## Question

> **Which diffusivity governs hydrogen in lightly Mg-doped AlGaN at 850 °C?**
>
> In my one-dimensional model, free hydrogen of density $c$ moves with constant diffusivity $D$ and without field drift. A uniform density $N_A$ of immobile acceptor traps holds at most one hydrogen each. Local equilibrium, $b=Kc(N_A-b)$ with constant $K$, gives the bound density
>
> $$b(c)=\frac{KN_Ac}{1+Kc}.$$
>
> My assumed values are $N_A=$ 10¹⁸ cm$^{-3}$, $K=$ 10⁻¹⁷ cm$^3$ and, at the point of interest, $c=$ 4 × 10¹⁷ cm$^{-3}$. By what factor do the traps reduce the diffusivity there?

## Answer

### Wrong attempt

**This derivation is wrong; the mended one follows below.**

Only free hydrogen carries flux, so conservation of all hydrogen reads

$$\frac{\partial c}{\partial t}+\frac{\partial b}{\partial t}=D\frac{\partial^2c}{\partial x^2}.\tag{1}$$

The bound-to-free ratio is $b/c=KN_A/(1+Kc)$, so

$$\frac{\partial b}{\partial t}=\frac{b}{c}\,\frac{\partial c}{\partial t}.\tag{2}$$

Inserting (2) in (1) gives

$$D_{\text{wrong}}=\frac{D}{1+\dfrac{KN_A}{1+Kc}}.$$

### The symptom

Fill an initially hydrogen-free point up to free density $c$. Integrated over time, (2) puts into the traps

$$\int_0^c\frac{KN_A}{1+Kc'}\,dc'=N_A\ln(1+Kc).$$

This exceeds $N_A$ once $Kc>e-1$, although each trap holds at most one hydrogen. With the values above, the traps would hold 1.61 $N_A$; the equilibrium formula gives 0.800 $N_A$.

### The faulty line

Line (2) is at fault. It treats $b/c$ as constant, but this ratio falls as the traps fill. The storage term needs the increment of $b$ per increment of $c$, which is the derivative $db/dc$.

### Mended derivation

The chain rule gives

$$\frac{\partial b}{\partial t}=\frac{db}{dc}\frac{\partial c}{\partial t},\qquad
\frac{db}{dc}=\frac{KN_A}{(1+Kc)^2}.$$

Integrating this derivative from 0 to $c$ returns $b(c)$, which stays below $N_A$. Equation (1) becomes

$$\frac{\partial c}{\partial t}=D_{\text{eff}}(c)\frac{\partial^2c}{\partial x^2},\qquad
\boxed{D_{\text{eff}}(c)=\frac{D}{1+\dfrac{KN_A}{(1+Kc)^2}}}$$

Here $D_{\text{eff}}$ stands outside the derivatives. For the total density $n=c+b$, the relation $\partial n/\partial x=(1+db/dc)\,\partial c/\partial x$ turns the flux $-D\,\partial c/\partial x$ into $-D_{\text{eff}}\,\partial n/\partial x$, so

$$\frac{\partial n}{\partial t}=\frac{\partial}{\partial x}\left(D_{\text{eff}}\frac{\partial n}{\partial x}\right).$$

Since $D_{\text{eff}}$ increases with $c$, it is smallest in the dilute tail, where it tends to $D/(1+KN_A)$.

### Size of the error

For your model layer, $KN_A=$ 10 and $Kc=$ 4:

| | Diffusivity divided by $D$ |
|---|---:|
| Wrong attempt | 0.333 |
| Mended result | 0.714 |
| Dilute limit | 0.0909 |

The slip makes the diffusivity at this point 53.3 % too low. The value of $D$ cancels from this error. As $c\to0$ the error vanishes, because $b/c$ and $db/dc$ both tend to $KN_A$; a check in the dilute limit therefore cannot reveal the slip.

The plot below shows both diffusivities, divided by $D$, against the free density $c$ for fixed $N_A=$ 10¹⁸ cm$^{-3}$ and $K=$ 10⁻¹⁷ cm$^3$. The curves merge in the dilute tail, separate as the traps fill, and approach each other again near 1 at high density. At the marked point of interest, the wrong curve lies well below the mended one.

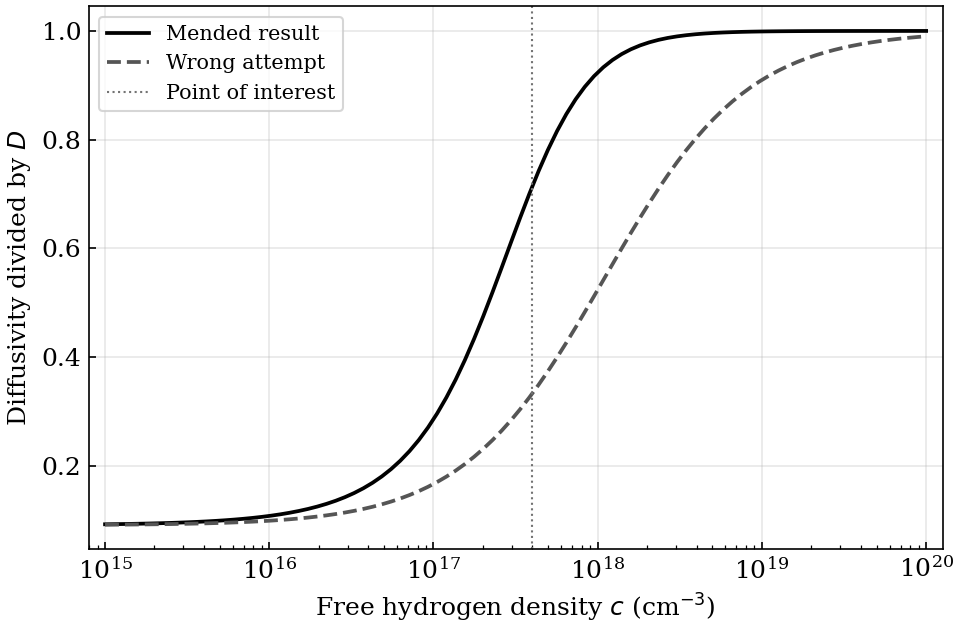

